# Why one orbit stays and the other escapes

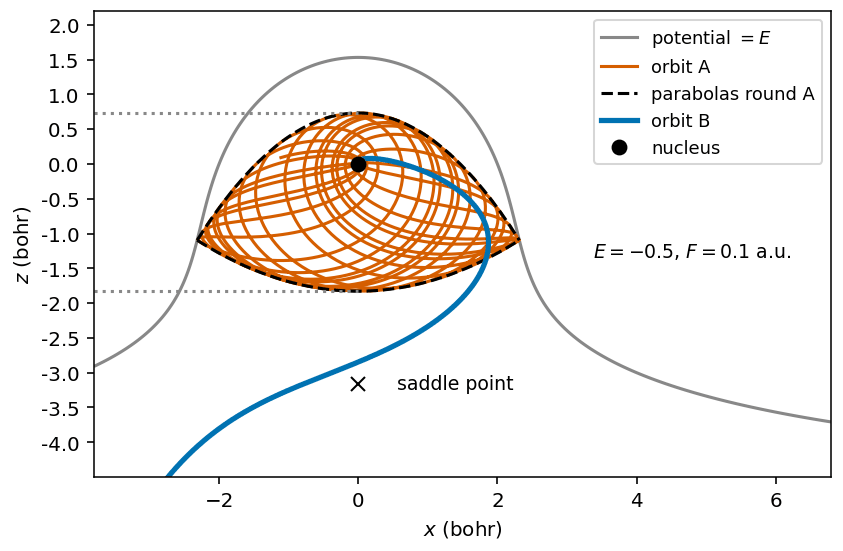

Both curves are computed classical orbits of hydrogen's electron about a fixed nucleus, in a plane containing the field axis. The potential is $-1/r+Fz$ in atomic units, and the energy $E$ lies above the saddle. The grey contour is therefore open at the bottom, and energy alone forbids neither orbit to leave.

The second restriction comes from separability. With $\xi=r+z$ and $\eta=r-z$, the conjugate momenta obey

$$p_\xi^2=\frac E2+\frac{\beta_1}{\xi}-\frac{F\xi}{4},\qquad p_\eta^2=\frac E2+\frac{\beta_2}{\eta}+\frac{F\eta}{4},$$

where the constants satisfy $\beta_1+\beta_2=1$.

A turning point in one coordinate fixes that coordinate, and a curve of constant $\xi$ or $\eta$ is a parabola with its focus at the nucleus. Hence the dashed outline: the upper arc limits $\xi$, the lower arc $\eta$. Where they meet, both momenta vanish and no kinetic energy remains, so the corners must lie on the grey contour.

On the negative $z$ axis, at depth $d=-z$, we have $\eta=2d$, and $p_\eta=0$ becomes

$$Fd^2+Ed+\beta_2=0.$$

The two roots are the edges of a forbidden interval. Their sum is $-E/F=5$ bohr and their product is $\beta_2/F$.

This gives orbit A's $\beta_2$ from a single reading. Take $d$ from the lower dotted line; the barrier's undrawn outer edge is at $5-d$, and

$$\beta_2=0.1\,d\,(5-d).$$

The result should be close to 0.58. The upper dotted line, at height $h$, tests it independently: $\beta_1=0.1\,h\,(5+h)$ should supply the remainder of 1.

The same product explains orbit B. Two real depths that add up to 5 have a product of at most 6.25, so a barrier requires $\beta_2\le0.625$. Orbit B has $\beta_2=0.67$: its $\eta$ motion meets no outer turning point, and it runs through the opening.